Leave the fast particle-hole pairs out of a DMFT susceptibility: how much of the response goes with them? Here it is the staggered spin response $\chi$ of the paramagnetic half-filled square-lattice Hubbard model ($U=6t$, $T=0.6t$, three bath sites), with six positive Matsubara frequencies in the box. $P$ sums the pairs dressed by all of the vertex except its constant part $-U$, so $1/\chi=1/P-U$, and bar lengths are inverse susceptibilities.

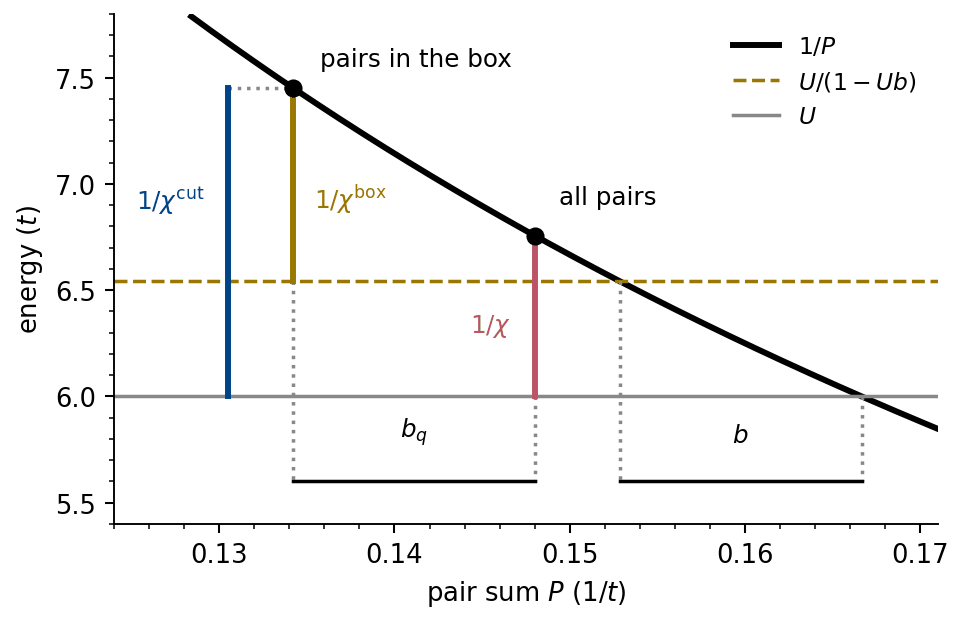

Read the two dots at $6.75t$ and $7.45t$ and the dashed line at $6.54t$, each to $\pm0.02t$. The red, blue and olive bars are then $0.75t$, $1.45t$ and $0.91t$ long, and

$$\frac{\chi^{\rm cut}}{\chi}=\frac{0.75}{1.45}=0.52\pm0.02,\qquad \frac{\chi^{\rm box}}{\chi}=\frac{0.75}{0.91}=0.82\pm0.03 .$$

Dropping $b_q$, only 9% of $P$, costs 48% of $\chi$ if the vertex is the exact one. The vertex inverted within the box, nominally the wrong one, loses only 18%: its interaction has absorbed the impurity's outside pairs $b$, which lifts the floor from $U$ to the dashed line.

The rescue is incomplete because the nearly equal steps $b_q$ and $b$ sit on different parts of the hyperbola: the steeper left one raises $1/P$ by $0.70t$, the right one by $0.54t$.